# Raster ripple of overlapping Gaussian scan lines

A focused ion beam covers a wafer with parallel scan lines. The lines run along $x$ and are spaced by the pitch $p$ along $y$. The wafer is flat and normal to the beam. The beam is round and Gaussian with standard deviation $s$, its current $I$ is steady, and every ion carries one elementary charge $e$. Dose means ions per unit area.

## Problem 1: The dose left by one line

The beam centre moves along $y=0$ at constant speed $v$, from $x=-\infty$ to $x=+\infty$. Find the dose $D_1(y)$.

**Solution.** The beam delivers $I/e$ ions per unit time. With its centre at $x=vt$, the ion flux at $(x,y)$ is

$$
j(x,y,t)=\frac{I}{e}\,\frac{1}{2\pi s^2}\exp\!\left[-\frac{(x-vt)^2+y^2}{2s^2}\right].
$$

The dose is the time integral of the flux. Substituting $u=x-vt$ gives a factor $1/v$ and the Gaussian integral $\sqrt{2\pi}\,s$. Hence

$$
D_1(y)=\lambda\,g(y),\qquad \lambda=\frac{I}{ev},\qquad g(y)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-y^2/2s^2}.
$$

Since $g$ has unit area, $\lambda$ is the number of ions per unit length of line. The dose does not depend on $x$, so the remaining problem is one-dimensional.

## Problem 2: From one line to a periodic raster

Identical lines lie at $y=np$ for all integers $n$. Write their total dose as a Fourier series.

**Solution.** The total dose

$$
D(y)=\lambda\sum_{n=-\infty}^{\infty}g(y-np)
$$

is smooth and has period $p$, so it equals its Fourier series $\sum_m c_m e^{2\pi i m y/p}$. The coefficients are

$$
c_m=\frac{\lambda}{p}\sum_{n=-\infty}^{\infty}\int_0^p g(y-np)\,e^{-2\pi i m y/p}\,dy .
$$

Shifting $y$ by $np$ leaves the exponential unchanged, because $mn$ is an integer. The shifted intervals join to cover the whole axis:

$$
c_m=\frac{\lambda}{p}\int_{-\infty}^{\infty}g(y)\,e^{-2\pi i m y/p}\,dy
=\frac{\lambda}{p}\,e^{-2\pi^2m^2s^2/p^2}.
$$

The last step uses the Fourier transform of a Gaussian, $e^{-k^2s^2/2}$, at $k=2\pi m/p$. Define

$$
\bar D=\frac{\lambda}{p},\qquad q=e^{-2\pi^2s^2/p^2}.
$$

Combining the terms $m$ and $-m$ gives

$$
\frac{D(y)}{\bar D}=1+2\sum_{m=1}^{\infty}q^{m^2}\cos\frac{2\pi m y}{p}.
$$

The mean dose $\bar D$ is independent of $s$. The first harmonic has relative amplitude

$$
A=2q=2\,e^{-2\pi^2s^2/p^2}.
$$

## Problem 3: How the harmonic amplitude fixes the dose range

Define the ripple as half the peak-to-valley range divided by the mean,

$$
R=\frac{D_{\max}-D_{\min}}{2\bar D}.
$$

Locate the extremes and bound the difference between $R$ and $A$.

**Solution.** Let $\theta=2\pi y/p$. Since $0<q<1$, the Jacobi triple product turns the series into

$$
\frac{D}{\bar D}=\prod_{n=1}^{\infty}\left(1-q^{2n}\right)\left(1+2q^{2n-1}\cos\theta+q^{4n-2}\right).
$$

The second bracket is at least $(1-q^{2n-1})^2>0$, and it increases with $\cos\theta$. All factors are positive, so the product increases with $\cos\theta$ as well. The maximum therefore lies on a line, at $\theta=0$, and the minimum lies midway between lines, at $\theta=\pi$.

Inserting these two positions into the Fourier series gives

$$
R=\sum_{m=1}^{\infty}q^{m^2}\left[1-(-1)^m\right]=2\left(q+q^9+q^{25}+\dots\right).
$$

The even harmonics cancel. For odd $m=2k+1$ with $k\ge1$,

$$
m^2-9-16(k-1)=4(k-1)(k-2)\ge0 .
$$

A geometric series thus bounds the terms after the first:

$$
0<R-A<\frac{2q^9}{1-q^{16}},\qquad \frac{R-A}{A}<\frac{q^8}{1-q^{16}}.
$$

## Problem 4: The pitch that meets a tolerance

Find the pitch $p_\delta$ at which $A$ equals a tolerance $\delta$, with $0<\delta<2$. Find also how strongly $A$ responds to a change of pitch.

**Solution.** Setting $2e^{-2\pi^2s^2/p^2}=\delta$ and taking the logarithm gives $2\pi^2s^2/p^2=\ln(2/\delta)$, so

$$
p_\delta=\pi s\sqrt{\frac{2}{\ln(2/\delta)}}.
$$

Because $A$ increases with $p$, every smaller pitch gives a smaller amplitude. The logarithmic sensitivity is

$$
\frac{d\ln A}{d\ln p}=\frac{4\pi^2s^2}{p^2}.
$$

At $p=2s$ the amplitude is 1.44 %, and the sensitivity is $\pi^2$. At $p=s$ the amplitude is 5.35 × 10⁻⁷ %. The fall is steep but continuous, so the permitted ratio $p/s$ has to be set by $\delta$.

Halving the pitch replaces $q$ by $q^4$. The new amplitude is

$$
A(p/2)=2\left[\frac{A(p)}{2}\right]^4 .
$$

## Problem 5: A B⁺ spot in a medium-current implanter

A B⁺ spot has a full width at half maximum of $w=$ 3 mm. The beam current is 0.3 mA, the required mean dose is 10¹³ cm⁻², and the ripple tolerance is 0.5 %.

(a) Find the largest pitch allowed by the leading amplitude, and compare several pitches.

(b) For a pitch of 2 mm, find the scan speed and the smallest spot width that keeps $A$ within tolerance.

(c) The raster is finite. Its outermost lines, and the ends of all lines, lie at least $d=$ 6 mm outside the wafer edge, and the speed is constant along each line. Show that the tolerance is still met at the pitch of part (b).

**Solution (a).** At half maximum $e^{-(w/2)^2/2s^2}=1/2$, so

$$
s=\frac{w}{2\sqrt{2\ln2}}.
$$

This gives $s=$ 1.27 mm. The result of Problem 4 then gives $p_\delta=$ 2.31 mm, or 1.82 times $s$. The amplitudes at four pitches are:

| Pitch (mm) | $p/s$ | $A$ (%) |
|---|---|---|
| 3 | 2.35 | 5.69 |
| 2.5 | 1.96 | 1.19 |
| 2 | 1.57 | 0.0665 |
| 1.5 | 1.18 | 1.31 × 10⁻⁴ |

The first two pitches exceed the tolerance, and the last two meet it. A pitch of $2s$ also exceeds it. At the widest pitch listed, the bound on $(R-A)/A$ is 4.29 × 10⁻¹³. This bound increases with $q$, so it covers the smaller pitches too.

Setting $A=\delta$ to find the largest pitch is shown graphically by plotting the amplitude $A$, on a logarithmic scale, against the pitch $p$ at the fixed spot width $w=$ 3 mm. The curve rises steeply and crosses the tolerance of 0.5 % at $p_\delta=$ 2.31 mm, with two of the tabulated pitches on either side.

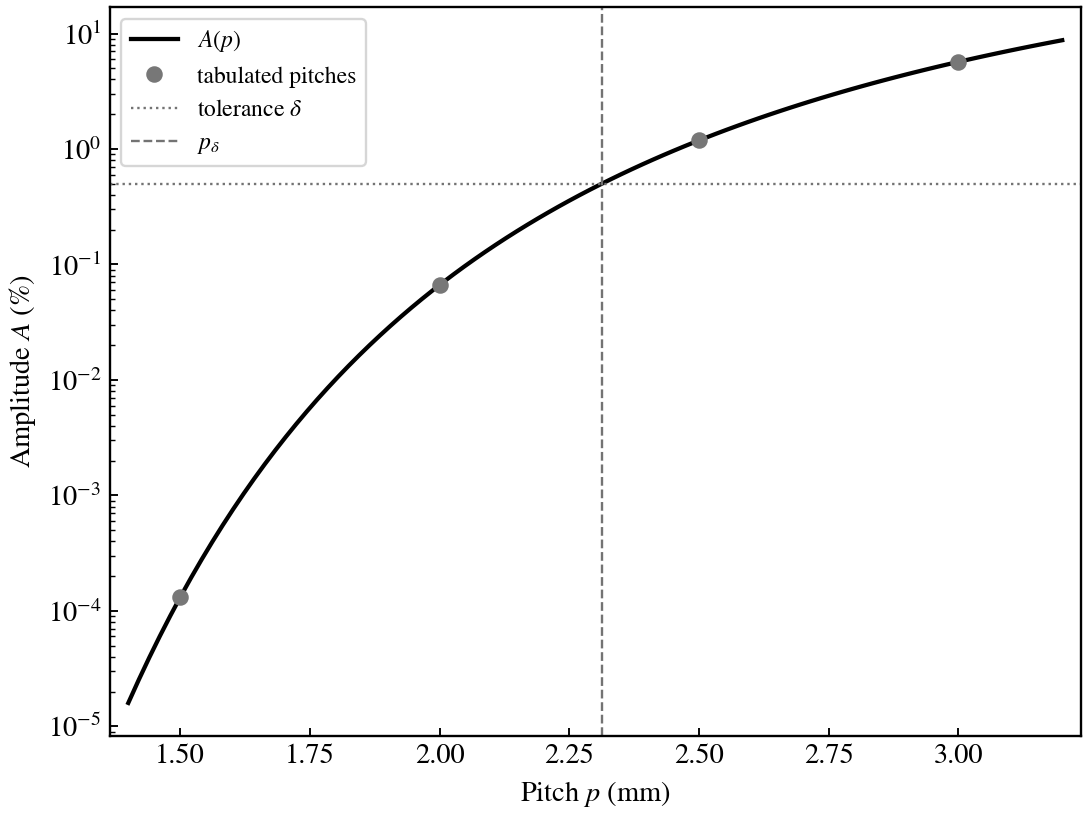

**Solution (b).** From $\bar D=\lambda/p$ and $\lambda=I/(ev)$,

$$
v=\frac{I}{e\,p\,\bar D}.
$$

The required speed is 9.36 m/s. The first harmonic moves the local dose by at most 6.65 × 10⁹ cm⁻² above or below the mean.

The amplitude depends on $w$ and $p$ through $w/p$ alone. At fixed pitch the smallest permitted width is therefore

$$
w_{\min}=w\,\frac{p}{p_\delta},
$$

which is 2.59 mm. A narrower spot leaves the mean dose unchanged but takes the ripple beyond the tolerance.

**Solution (c).** Consider a point on the wafer. On one side, the missing lines lie at distances of at least $d+jp$, with $j=1,2,\dots$. Since $g$ decreases away from its centre, their dose relative to $\bar D$ is at most

$$
p\sum_{j=1}^{\infty}g(d+jp)\le\int_d^\infty g(y)\,dy=\frac12\,\mathrm{erfc}\!\left(\frac{d}{\sqrt2\,s}\right).
$$

The two sides together remove at most $\varepsilon\bar D$, where

$$
\varepsilon=\mathrm{erfc}\!\left(\frac{d}{\sqrt2\,s}\right).
$$

The finite length of the lines removes two Gaussian tails along $x$. It multiplies the dose by a factor of at least $1-\varepsilon$. With $D$ the dose of the infinite raster, the finite raster obeys

$$
D\ge D_{\rm fin}\ge(1-\varepsilon)(D-\varepsilon\bar D)\ge D-\varepsilon(D+\bar D).
$$

For integers $m\ge1$, $m^2\ge3m-2$, so $D/\bar D\le1+2q/(1-q^3)$. Here this bound is 1.0007, which is below 2. The loss is therefore less than $3\varepsilon\bar D$. The half-range of the finite raster, relative to $\bar D$, is less than

$$
A+\frac{2q^9}{1-q^{16}}+\frac{3\varepsilon}{2}.
$$

With $\varepsilon=$ 2.48 × 10⁻⁶, this bound is 0.0668 %. It lies below the tolerance of 0.5 %, so the chosen pitch and overscan satisfy the requirement over the whole wafer.